Redundant operators: response of a liquid-vapour critical point to a cubic term

1. Model and question

A real variable s_i, the reduced density measured from a reference value, sits on each of N sites of a periodic d-dimensional hypercubic lattice. In units of k_BT,

H = (K/2) Σ_⟨ij⟩ (s_i − s_j)² + Σ_i V(s_i),
V(s) = −hs + (r/2)s² + (w/3)s³ + (u/4)s⁴,

with K, u > 0 and ⟨ij⟩ the nearest-neighbour bonds. Z = ∫Ds e^(−H) and f = −(ln Z)/N. The field h stands for chemical potential, r for temperature.

Premise: for N → ∞ the symmetric model (w = 0) has a critical point at h = 0, r = r₀ < 0. Liquid and vapour coexist at h = 0, t = r − r₀ < 0. Take d = 3, and assume u = 1 and a K for which r₀ = −1.

Question: a cubic term is switched on. Which way, and how far, do the critical point, the density and the correlation length ξ move?

2. Redundant operators

Write ∂_i = ∂/∂s_i. Let ψ_i[s] be smooth and of at most polynomial growth. Substitute s_i → s_i + εψ_i in Z. To first order H gains εΣ_i ψ_i∂_iH, and the measure gains the factor 1 + εΣ_i ∂_iψ_i. So H + εR_ψ gives the same Z as H, where

R_ψ = Σ_i (ψ_i∂_iH − ∂_iψ_i) = −e^H Σ_i ∂_i(ψ_i e^(−H)).   (1)

Such an operator is called redundant. Integration by parts gives, for a polynomial observable A,

⟨R_ψ⟩ = 0,   δ⟨A⟩ = −ε⟨AR_ψ⟩ = −ε⟨Σ_i ψ_i∂_iA⟩.   (2)

Hence δf = ε⟨R_ψ⟩/N = 0, whatever the couplings in H. A displacement along R_ψ does not enter f or its singular part f_s, but it can change averages.

3. Blocking

Divide the lattice into blocks n of b^d sites and use the linear rule

e^(−H′[s′]) = ∫Ds P e^(−H),   P = Π_n δ(s′_n − b^(x−d) Σ_(i∈n) s_i).

Premise: with x = (d − 2 + η)/2, which defines η, this rule has a fixed point H*, and the symmetric critical point flows to it.

A perturbation εR_ψ becomes εR′, with R′e^(−H′) = ∫Ds P R_ψ e^(−H). Insert (1), integrate by parts and use ∂_iP = −b^(x−d) ∂P/∂s′_n for i in block n:

R′e^(−H′) = −Σ_n ∂(ψ′_n e^(−H′))/∂s′_n,
ψ′_n = b^(x−d) Σ_(i∈n) ⟨ψ_i⟩_s′.   (3)

The last average is taken at fixed block variables. R′ again has the form (1), so at H* the redundant operators span an invariant subspace of the linearised transformation.

For the uniform shift ψ_i = 1, (3) gives ψ′_n = b^x. Thus Σ_i ∂_iH* is an eigenoperator with exponent y_R = x. A field term transforms as hΣ_i s_i = b^(d−x) hΣ_n s′_n, so y_h = d − x and

y_R = d − y_h = (d − 2 + η)/2.   (4)

Let f₀(t, h) be the free energy of the symmetric model and m = −∂f₀/∂h. Premise: with thermal exponent y_t and nonzero amplitudes,

f_s(t, h) = b^(−d) f_s(b^(y_t) t, b^(y_h) h),   ξ(t, h) = b ξ(b^(y_t) t, b^(y_h) h).

Choosing b to fix one argument gives the leading laws

t = 0:   m ∝ sign(h)|h|^(x/y_h),   ξ ∝ |h|^(−1/y_h);   (5)
h → ±0, t < 0:   m ∝ ±|t|^(x/y_t),   ξ ∝ |t|^(−1/y_t).   (6)

Assume η = 0.04 and y_t = 1.6; all numbers below belong to this model. Then y_h = 2.48 and y_R = 0.520. Since y_R > 0, a uniform shift grows under blocking, although it leaves f unchanged.

4. The cubic term

The bond term is unaffected by a uniform shift, so ψ_i = 1 gives

R₁ = Σ_i (−h + rs_i + ws_i² + us_i³).

Put a = w/(3u). With R₁ formed at w = h = 0,

(w/3) Σ_i s_i³ = aR₁ − ar Σ_i s_i.   (7)

To first order, a cubic term is a redundant shift plus a field ar.

For finite w substitute s = φ − a, which cancels the cubic term:

V = V(−a) − gφ + ((r₀ + τ)/2)φ² + (u/4)φ⁴,
τ = r − r₀ − 3ua²,   g = h + ra − 2ua³,   (8)

with V(−a) = ha + ra²/2 − 3ua⁴/4. The Jacobian is 1, so

f = V(−a) + f₀(τ, g),   ⟨s⟩ = −a + m(τ, g).   (9)

V(−a) is a polynomial. Therefore w enters f_s through τ and g, and brings no third scaling field.

5. Change A: switch on w, retune r and h to stay critical

Reasoning. Take w small and positive. By (2) the shift aR₁ lowers the density by a. The field ar₀ in (7) is negative, so h must rise to cancel it. The curvature V″ at the new centre s = −a lies below r by 3ua², so r must rise too, at second order.

Calculation. Setting τ = g = 0 gives

s_c = −a,   r_c = r₀ + 3ua²,   h_c = −r₀a − ua³.

w = 0.15:   s_c = −0.0500,   r_c − r₀ = 0.00750,   h_c = 0.0499
w = 0.3:   s_c = −0.100,   r_c − r₀ = 0.0300,   h_c = 0.0990
w = −0.3:   s_c = 0.100,   r_c − r₀ = 0.0300,   h_c = −0.0990

Doubling w doubles s_c and quadruples r_c − r₀. Reversing w reverses s_c and h_c and keeps r_c. Up to a constant, H is the symmetric critical Hamiltonian evaluated at s + a, so ξ stays infinite and the exponents are unchanged.

The parabola r_c − r₀ touches zero at w = 0 and rises on both sides, while s_c and h_c cross zero there with opposite slopes. The three shifts are plotted against w at u = 1 and r₀ = −1. The density s_c = −a is exactly linear in w, and h_c departs from a straight line only by the small term −ua³.

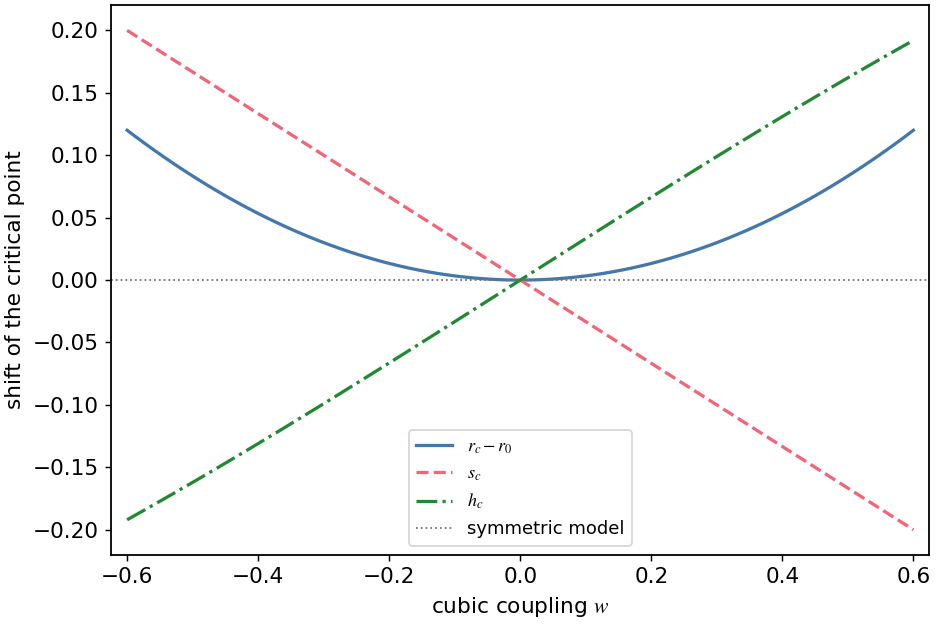

6. Change B: switch on w, hold r = r₀ and h = 0

Reasoning. The field ar₀ is now uncompensated. For w > 0 it drives the system to the vapour side and makes ξ finite. The susceptibility diverges at the starting point, so the density should fall faster than linearly in w.

Calculation. Here τ = −3ua² and g = r₀a − 2ua³; at w = 0.3, τ = −0.0300 and g = −0.102. The scaling variable |τ|/|g|^(y_t/y_h) vanishes as |w|^1.35 for w → 0, so (5) applies in that limit:

⟨s⟩ ∝ −sign(w)|w|^(x/y_h),   ξ ∝ |w|^(−1/y_h).

As x/y_h = 0.210 < 1, this density change outweighs the shift −a. Doubling a small w multiplies the density change by 1.16 and ξ by 0.756. The exponent of ξ is set by y_h, the exponent of the field part of (7).

7. Change C: switch on w, hold r = r₀, retune h to keep g = 0

Reasoning. The field is cancelled, but by change A the critical temperature has risen. The system lies below it and should separate into two phases, for either sign of w.

Calculation. The coexistence line g = 0 is h = −ra + 2ua³, with slope dh/dr = −a. At r = r₀ and w = 0.3 it requires h = 0.102. The densities are −a ± |m|, so their midpoint is −a all along the line. With τ = −3ua², (6) gives for w → 0

s_liquid − s_vapour ∝ |w|^(2x/y_t),   ξ ∝ |w|^(−2/y_t).

Doubling a small w multiplies the density gap by 1.57 and ξ by 0.420.

8. Change D: add a cubic term as part of a nonlinear shift

Take ψ_i = s_i². Formed at w = h = 0, the operator (1) is

Q = Σ_i (rs_i³ + us_i⁵ − 2s_i) + K Σ_⟨ij⟩ (s_i + s_j)(s_i − s_j)².

Add εQ to the symmetric model and work to first order in ε.

Reasoning. At h = 0, (2) gives δ⟨s⟩ = −ε⟨s²⟩, which by symmetry is the same in both phases. For ε > 0 the midpoint should fall and the gap should stay.

Calculation. At nonzero h the redundant operator is Q − hΣ_i s_i². So εQ acts on f as εhΣ_i s_i² does, replacing r by r + 2εh:

f = f₀(t + 2εh, h).

Coexistence stays at h = 0, where −∂f/∂h gives

⟨s⟩ = ±|m| − 2ε ∂f₀/∂t,   with ∂f₀/∂t = ⟨s²⟩/2.

The gap is unchanged. The midpoint, constant in change C, now has a singular part proportional to ε|t|^(d/y_t − 1), with exponent 0.875. Halving |t| multiplies that part by 0.545.

In all four changes f_s is the function of the symmetric model with altered arguments.